\section*{The hard wall behind the Airy levels of an AlGaN/GaN channel}

\subsection*{Where the wall enters}

I take an electron of charge $-e$ in a parabolic band of mass $m$, with GaN at $z>0$ and the AlGaN barrier at $z<0$. Motion along the interface separates off, and I measure the energy $E$ of motion along $z$ from the GaN band edge at the interface. In a uniform channel field $F>0$ the envelope obeys
\begin{equation}
-\frac{\hbar^2}{2m}\psi''+eFz\,\psi=E\psi ,\qquad z>0 .
\end{equation}
The solution that decays into the GaN is
\begin{equation}
\psi\propto\mathrm{Ai}\!\left(\frac{z}{\ell}-\frac{E}{W}\right),\qquad
\ell=\left(\frac{\hbar^2}{2meF}\right)^{1/3},\qquad W=eF\ell .
\label{eq:scales}
\end{equation}
The hard wall enters at the next step, as the condition $\psi(0)=0$. It puts $-E/W$ on a zero $a_i<0$ of Ai, with $i=1,2,\dots$ The levels then scale as $F^{2/3}$, and the Hellmann--Feynman theorem gives the mean depth:
\begin{equation}
E_i^{(0)}=|a_i|\left(\frac{\hbar^2e^2F^2}{2m}\right)^{1/3},\qquad
\langle z\rangle_i^{(0)}=\frac1e\frac{\partial E_i^{(0)}}{\partial F}=\frac{2E_i^{(0)}}{3eF}.
\label{eq:hard}
\end{equation}

\subsection*{Dropping the wall}

I keep the other premises and give the region $z<0$ the potential energy $V_0-eF_bz$. Here $V_0$ is the conduction-band offset and $F_b>0$ is the magnitude of the barrier field. That field points away from the positive polarisation charge at the interface, so the barrier rises with distance from the channel. I take the barrier as semi-infinite and the mass as equal on both sides, which makes $\psi$ and $\psi'$ continuous.

Let $\ell_b$ and $W_b$ be the scales of Eq.~\eqref{eq:scales} with $F_b$ in place of $F$. The decaying barrier solution is $\mathrm{Ai}(y-z/\ell_b)$ with $y=(V_0-E)/W_b$. Matching $\psi/\psi'$ at $z=0$ gives
\begin{equation}
\frac{\mathrm{Ai}(-E/W)}{\mathrm{Ai}'(-E/W)}=-\frac{\ell_b}{\ell}\,\frac{\mathrm{Ai}(y)}{\mathrm{Ai}'(y)} .
\label{eq:match}
\end{equation}
I define
\begin{equation}
\lambda=\frac{\hbar}{\sqrt{2mV_0}},\qquad
\eta=\frac{\lambda}{\ell}=\sqrt{\frac{W}{V_0}},\qquad r=\frac{F_b}{F},
\end{equation}
write $E=W(|a_i|-\delta)$, and expand for small $\eta$ at fixed $i$ and $r$.

On the left, Airy's equation implies that $u(x)=\mathrm{Ai}(x)/\mathrm{Ai}'(x)$ obeys $u'=1-xu^2$, which I solve as a power series in $\delta=x-a_i$ with $u(a_i)=0$. On the right $y$ is large, and I use $\mathrm{Ai}'(y)/\mathrm{Ai}(y)=-\sqrt y-1/(4y)+O(y^{-5/2})$. Equation~\eqref{eq:match} becomes
\begin{equation}
\delta+\frac{|a_i|}{3}\delta^3-\frac{\delta^4}{4}
=\eta+\frac{|a_i|-\delta}{2}\eta^3-\frac r4\eta^4+O(\eta^5),
\end{equation}
and iteration gives
\begin{equation}
\delta=\eta+\frac{|a_i|}{6}\eta^3-\frac{1+r}{4}\eta^4+O(\eta^5).
\end{equation}
There is no term in $\eta^2$. In physical units the levels are
\begin{equation}
E_i=E_i^{(0)}-eF\lambda\left[1+\frac{E_i^{(0)}}{6V_0}-\frac{e(F+F_b)\lambda}{4V_0}\right]+O(W\eta^5).
\label{eq:levels}
\end{equation}

For the mean depth I add a probe potential $efz$ over all space. It sends $F$ to $F+f$ and $F_b$ to $F_b-f$, so $e\langle z\rangle_i=\partial E_i/\partial F-\partial E_i/\partial F_b$. Hence
\begin{equation}
\langle z\rangle_i=\langle z\rangle_i^{(0)}-\lambda\left[1+\frac{5E_i^{(0)}}{18V_0}-\frac{e(F+F_b)\lambda}{4V_0}\right]+O(\ell\eta^5).
\label{eq:depth}
\end{equation}

\subsection*{The first correction}

Setting both brackets to one leaves
\begin{equation}
\Delta E_i=-eF\lambda,\qquad \Delta\langle z\rangle_i=-\lambda .
\label{eq:first}
\end{equation}
To this order the channel envelope is $\mathrm{Ai}[(z+\lambda)/\ell+a_i]$, the hard-wall state with the wall moved to $z=-\lambda$. The shifts depend on neither $i$ nor $F_b$, and the subband spacings are unchanged. The probability of being in the barrier is $\partial E_i/\partial V_0$, with leading term $\eta^3/2$. The first-order change in depth therefore comes from the displacement of the envelope within the GaN.

The relation between depth and energy in Eq.~\eqref{eq:hard} does not survive. Inserting the corrected energy into $2E_i/(3eF)$ would move the depth by $-2\lambda/3$ and miss a third of the shift.

\subsection*{Size near pinch-off}

I set the gate to leave a sheet density $n=10^{12}$~cm$^{-2}$. For the static permittivity of GaN along $c$ I use the compiled value $\varepsilon_r=10.4$ (Ioffe Institute), and I assume the same for the barrier. I also assume $m=0.2\,m_e$, $V_0=0.35$~eV and a net polarisation charge $eN_p$ per area with $N_p=10^{13}$~cm$^{-2}$. The results below belong to this model.

With no field deep in the buffer, Gauss's law gives the interface fields, which I hold uniform on their respective sides:
\begin{equation}
F=\frac{en}{\varepsilon_0\varepsilon_r},\qquad
F_b=\frac{e(N_p-n)}{\varepsilon_0\varepsilon_r}.
\end{equation}
I find $F=174$~kV/cm, $r=9.0$, $\ell=2.22$~nm, $W=38.6$~meV and $\lambda=0.738$~nm, so $\eta=0.332$. The last column of the table comes from numerical roots of Eq.~\eqref{eq:match} and quadrature over the matched envelope.

\begin{center}
\begin{tabular}{lccc}
 & hard wall & first order & full matching\\
\hline
$E_1$ (meV) & 90.3 & 77.5 & 78.0\\
$E_2$ (meV) & 157.9 & 145.1 & 145.3\\
$E_2-E_1$ (meV) & 67.6 & 67.6 & 67.3\\
$\langle z\rangle_1$ (nm) & 3.46 & 2.72 & 2.74\\
\end{tabular}
\end{center}

For the ground state, the second terms in the brackets of Eqs.~\eqref{eq:levels} and \eqref{eq:depth} are 0.043 and 0.072. The field term, 0.092, enters both with the opposite sign. Both first-order shifts lie within a tenth of those from full matching, and the matched ground state has 1.5\% of its probability in the barrier.

In this model the first correction thus lowers each level by 12.8~meV, which is 14\% of the hard-wall ground-state energy, and reduces the ground-state depth by 21\%. The lowest subband spacing, untouched at first order, changes by 0.5\% under full matching.

The sheet density $n$ sets both interface fields, and in the figure I vary it at fixed $N_p=10^{13}$~cm$^{-2}$, $V_0=0.35$~eV and $m=0.2\,m_e$ to show how far the two lowest levels lie below their hard-wall values. The first-order lowering $eF\lambda$ is a straight line common to both levels, and full matching stays close to it over the whole range. As $n$ grows, the second level drops somewhat further than the first, as the term $E_i^{(0)}/6V_0$ in Eq.~\eqref{eq:levels} predicts.

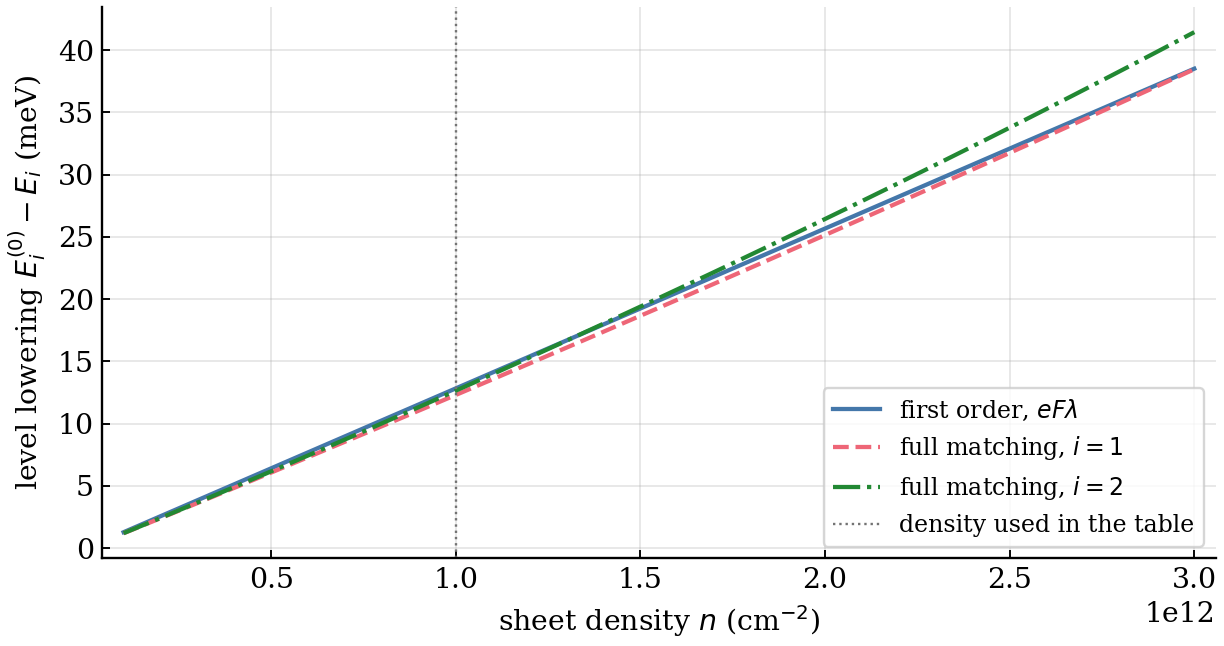

